\section*{Vernier delay line for a SPAD line sensor: does halving the step halve the timing error?}

I am planning the time-to-digital converter of a silicon SPAD line sensor. One converter is shared by a column of 16 pixels, which take turns, and it has to cover intervals $T$ from zero up to $T_F=5\,\mathrm{ns}$. The pulse of the selected pixel is the START edge, and a later edge of the reference clock is the STOP edge.

The converter is a Vernier line. START runs down a slow line with delay $t_1$ per stage, and STOP runs down a fast line with delay $t_2<t_1$ per stage. At each stage a latch records whether START is still ahead. I am comparing two model designs:

\begin{itemize}
\item Design A has assumed stage delays $t_1=60\,\mathrm{ps}$ and $t_2=50\,\mathrm{ps}$.
\item Design B keeps the same $t_1$ and has an assumed $t_2=55\,\mathrm{ps}$, which halves the difference of the delays.
\end{itemize}

In both designs every stage of either line has an assumed rms delay jitter $s=0.2\,\mathrm{ps}$. The jitter has zero mean and is independent from stage to stage and from line to line. The edges enter without jitter, the latches are ideal, and resetting them takes no time.

\begin{enumerate}
\item What are the resolution and the number of stages of each design?
\item How much jitter has accumulated at the end of the range?
\item Is design B more accurate than design A for intervals close to $T_F$? If not, which step is best?
\item How long does one round through all pixels of the column take?
\end{enumerate}

\section*{Answer}

Design B is the less accurate of the two near the end of the range. Halving the step doubles the number of noisy stages, and the added jitter outweighs the finer quantisation. The derivation below also gives the step at which the two contributions balance best.

\subsection*{1. Resolution and number of stages}

Set the clock to zero when START enters the slow line, so that STOP enters the fast line at time $T$. Leave out the jitter for the moment. The edges reach the end of stage $k$ at the times
\begin{equation}
A_k=k\,t_1,\qquad B_k=T+k\,t_2 .
\end{equation}
The lead of START over STOP is therefore
\begin{equation}
L_k=B_k-A_k=T-k\,\Delta,\qquad \Delta=t_1-t_2 .
\label{lead}
\end{equation}
Each stage shortens the lead by $\Delta$. The latch at stage $k$ thus compares $T$ with the threshold $k\Delta$, and neighbouring thresholds lie $\Delta$ apart. This spacing is the resolution.

For the whole range to be covered, STOP must have caught up by the last stage even when $T=T_F$. This requires $T_F-n\Delta\le 0$, and the smallest whole number that satisfies it is
\begin{equation}
n=\left\lceil \frac{T_F}{\Delta}\right\rceil .
\label{stages}
\end{equation}
For design A,
\begin{equation}
\Delta_A=(60-50)\,\mathrm{ps}=10\,\mathrm{ps},\qquad
n_A=\frac{5000\,\mathrm{ps}}{10\,\mathrm{ps}}=500,
\end{equation}
and for design B,
\begin{equation}
\Delta_B=(60-55)\,\mathrm{ps}=5\,\mathrm{ps},\qquad
n_B=\frac{5000\,\mathrm{ps}}{5\,\mathrm{ps}}=1000.
\end{equation}
Both quotients are whole numbers, so no rounding is needed. Each stage consists of one slow element, one fast element and one latch.

\subsection*{2. Accumulated jitter}

Now let slow stage $j$ have the delay $t_1+a_j$ and fast stage $j$ the delay $t_2+b_j$. All $a_j$ and $b_j$ are independent, with mean zero and variance $s^2$. The lead becomes
\begin{equation}
L_k=T-k\Delta-\sum_{j=1}^{k}(a_j-b_j).
\end{equation}
START is ahead at stage $k$ when $L_k>0$, that is, when $T$ exceeds the threshold
\begin{equation}
\tau_k=k\Delta+\sum_{j=1}^{k}(a_j-b_j).
\label{threshold}
\end{equation}
The sum contains $2k$ independent terms. Their variances add, and the minus sign in front of $b_j$ does not change its variance. Hence
\begin{equation}
\operatorname{Var}(\tau_k)=2k\,s^2,\qquad \sigma_k=s\sqrt{2k}.
\label{jitter}
\end{equation}
Since $\tau_k$ is compared directly with $T$, $\sigma_k$ is already a timing error referred to the input. No further gain factor enters.

The jitter that matters for a given interval is the one at the stage where STOP catches up, $k\approx T/\Delta$. Short intervals are decided early in the line and collect less of it. At the end of the range $k=n$, and with $n=T_F/\Delta$
\begin{equation}
\sigma_F=s\sqrt{2n}=s\sqrt{\frac{2T_F}{\Delta}} .
\label{full}
\end{equation}
At fixed $s$ and $T_F$ the jitter grows as $\Delta^{-1/2}$. Halving the step multiplies it by $\sqrt2$ in picoseconds, and by $2\sqrt2$ when it is counted in steps. For the two designs,
\begin{equation}
\sigma_A=0.2\,\mathrm{ps}\times\sqrt{2\times 500}=6.32\,\mathrm{ps},
\end{equation}
\begin{equation}
\sigma_B=0.2\,\mathrm{ps}\times\sqrt{2\times 1000}=8.94\,\mathrm{ps}.
\end{equation}
In units of their own steps these are $\sigma_A/\Delta_A=0.632$ and $\sigma_B/\Delta_B=1.79$. In design B the rms jitter at the end of the range is thus larger than one step.

\subsection*{3. Total error and the best step}

The step causes an error of its own, because the converter reports a whole number. Let the code $C$ be the number of stages at which START is ahead, and take the middle of the corresponding bin as the estimate of the interval:
\begin{equation}
\hat T=\left(C+\tfrac12\right)\Delta .
\end{equation}

To combine this error with the jitter, I use three premises for intervals near $T_F$:

\begin{itemize}
\item The thresholds whose decisions the jitter can change are shifted together by one amount $J$, with mean zero and variance $\sigma_F^2$. By \eqref{threshold}, the spacing of two neighbouring thresholds fluctuates by $s\sqrt2$ rms, which is 0.0283 of a step in design A and 0.0566 in design B. The model sets this fluctuation to zero.
\item The interval $T$ is spread evenly over one step and is independent of $J$.
\item The line has spare stages beyond $n$, so that a shifted threshold does not clip the code. They are not included in $n$.
\end{itemize}

With the common shift, the code satisfies $C\Delta<T-J\le(C+1)\Delta$. The estimate therefore differs from $T-J$ by a rounding error $q$ between $-\Delta/2$ and $\Delta/2$, and the total error is
\begin{equation}
\hat T-T=q-J .
\end{equation}
For any fixed $J$, an even spread of $T$ over one step makes $q$ evenly distributed over its full width. Its mean is then zero, and its mean square is
\begin{equation}
\frac1\Delta\int_{-\Delta/2}^{\Delta/2}q^2\,dq=\frac{\Delta^2}{12}.
\end{equation}
The cross term $-2qJ$ averages to zero. Averaging over $J$ as well gives the mean square error
\begin{equation}
\varepsilon^2=\frac{\Delta^2}{12}+\frac{2s^2T_F}{\Delta}.
\label{budget}
\end{equation}
Both terms are squares of times. The first falls when the step is refined, and the second rises.

For design A the rounding part is $\Delta_A/\sqrt{12}=2.89\,\mathrm{ps}$, so
\begin{equation}
\varepsilon_A=\sqrt{(2.89\,\mathrm{ps})^2+(6.32\,\mathrm{ps})^2}=6.95\,\mathrm{ps}.
\end{equation}
For design B it is $\Delta_B/\sqrt{12}=1.44\,\mathrm{ps}$, so
\begin{equation}
\varepsilon_B=\sqrt{(1.44\,\mathrm{ps})^2+(8.94\,\mathrm{ps})^2}=9.06\,\mathrm{ps}.
\end{equation}
Design B has twice as many stages and a larger error.

The best step follows from the derivative of \eqref{budget} at fixed $s$ and $T_F$, with $\Delta$ treated as continuous:
\begin{equation}
\frac{d\varepsilon^2}{d\Delta}=\frac{\Delta}{6}-\frac{2s^2T_F}{\Delta^2}
=\frac{\Delta^3-12\,s^2T_F}{6\,\Delta^2}.
\end{equation}
It is negative for small steps and positive for large ones, and it changes sign once. The error is therefore smallest at
\begin{equation}
\Delta_*=\left(12\,s^2T_F\right)^{1/3}.
\label{best}
\end{equation}
The product $s^2T_F$ is the cube of a time, so $\Delta_*$ is a time. In numbers,
\begin{equation}
\Delta_*=\left[12\times(0.2\,\mathrm{ps})^2\times 5000\,\mathrm{ps}\right]^{1/3}=13.4\,\mathrm{ps}.
\end{equation}
At this step $2s^2T_F/\Delta_*=\Delta_*^2/6$, so the jitter contributes twice the variance of the rounding. The sum of the two is
\begin{equation}
\varepsilon_*^2=\frac{\Delta_*^2}{12}+\frac{\Delta_*^2}{6}=\frac{\Delta_*^2}{4},
\qquad \varepsilon_*=\frac{\Delta_*}{2}=6.69\,\mathrm{ps}.
\end{equation}
Design A already has a step below $\Delta_*$. Any further refinement at the same $s$ therefore increases the error near $T_F$.

The total error has a shallow minimum at $\Delta_*$, with design A close to it and design B on the steep side, where jitter dominates. The curves show $\varepsilon$ and its two parts, the jitter $\sigma_F$ and the rounding error $\Delta/\sqrt{12}$, against the step $\Delta$ at fixed $s=0.2\,\mathrm{ps}$ and $T_F=5\,\mathrm{ns}$.

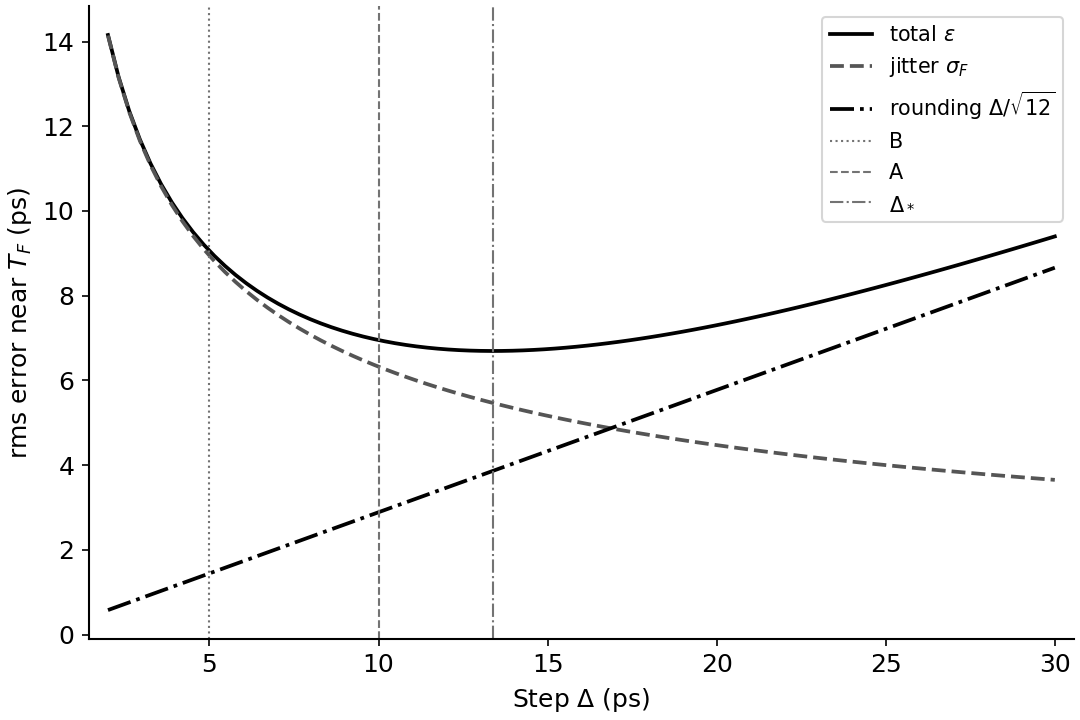

The number of stages must be whole. Rounding $T_F/\Delta_*$ up gives a design C with $n_C=374$. Its step is $\Delta_C=T_F/n_C=13.37\,\mathrm{ps}$, which with the same slow line requires $t_2=t_1-\Delta_C=46.63\,\mathrm{ps}$. With the same $s$, equation \eqref{budget} gives $\varepsilon_C=6.69\,\mathrm{ps}$.

\subsection*{4. Time for one round through the column}

Apart from jitter, START leaves the slow line at $n t_1$, and STOP leaves the fast line at $T+n t_2$. Since $T\le T_F\le n\Delta$,
\begin{equation}
T+n t_2\le n\Delta+n t_2=n t_1 .
\end{equation}
START is thus never the first to leave, and the converter is free again at $n t_1$ after START entered. If the next pixel is admitted at that moment and its START edge enters at once, a round through $P=16$ pixels takes
\begin{equation}
t_{\mathrm{round}}=P\,n\,t_1 .
\end{equation}
For design A one conversion occupies the converter for $500\times 60\,\mathrm{ps}=30\,\mathrm{ns}$, and the round takes $16\times 30\,\mathrm{ns}=480\,\mathrm{ns}$. Waiting for a START edge lengthens the round. At fixed $t_1$ the time is proportional to $n$, so design B needs twice as long.

\subsection*{Summary}

The times in the last row are for $n$ stages, without the spare ones.

\begin{center}
\begin{tabular}{lrrr}
 & A & B & C \\
\hline
Step $\Delta$ (ps) & 10.00 & 5.00 & 13.37 \\
Stages $n$ & 500 & 1000 & 374 \\
Jitter $\sigma_F$ (ps) & 6.32 & 8.94 & 5.47 \\
Total rms error $\varepsilon$ near $T_F$ (ps) & 6.95 & 9.06 & 6.69 \\
Shortest round (ns) & 480 & 960 & 359 \\
\end{tabular}
\end{center}

Between your two designs, choose A: it has the smaller error near $T_F$, half the stages and half the round time. Design C improves on A in all three respects. To make a finer step pay off near $T_F$, reduce the stage jitter first: by \eqref{best}, the best step scales as $s^{2/3}$, and the smallest error scales with it.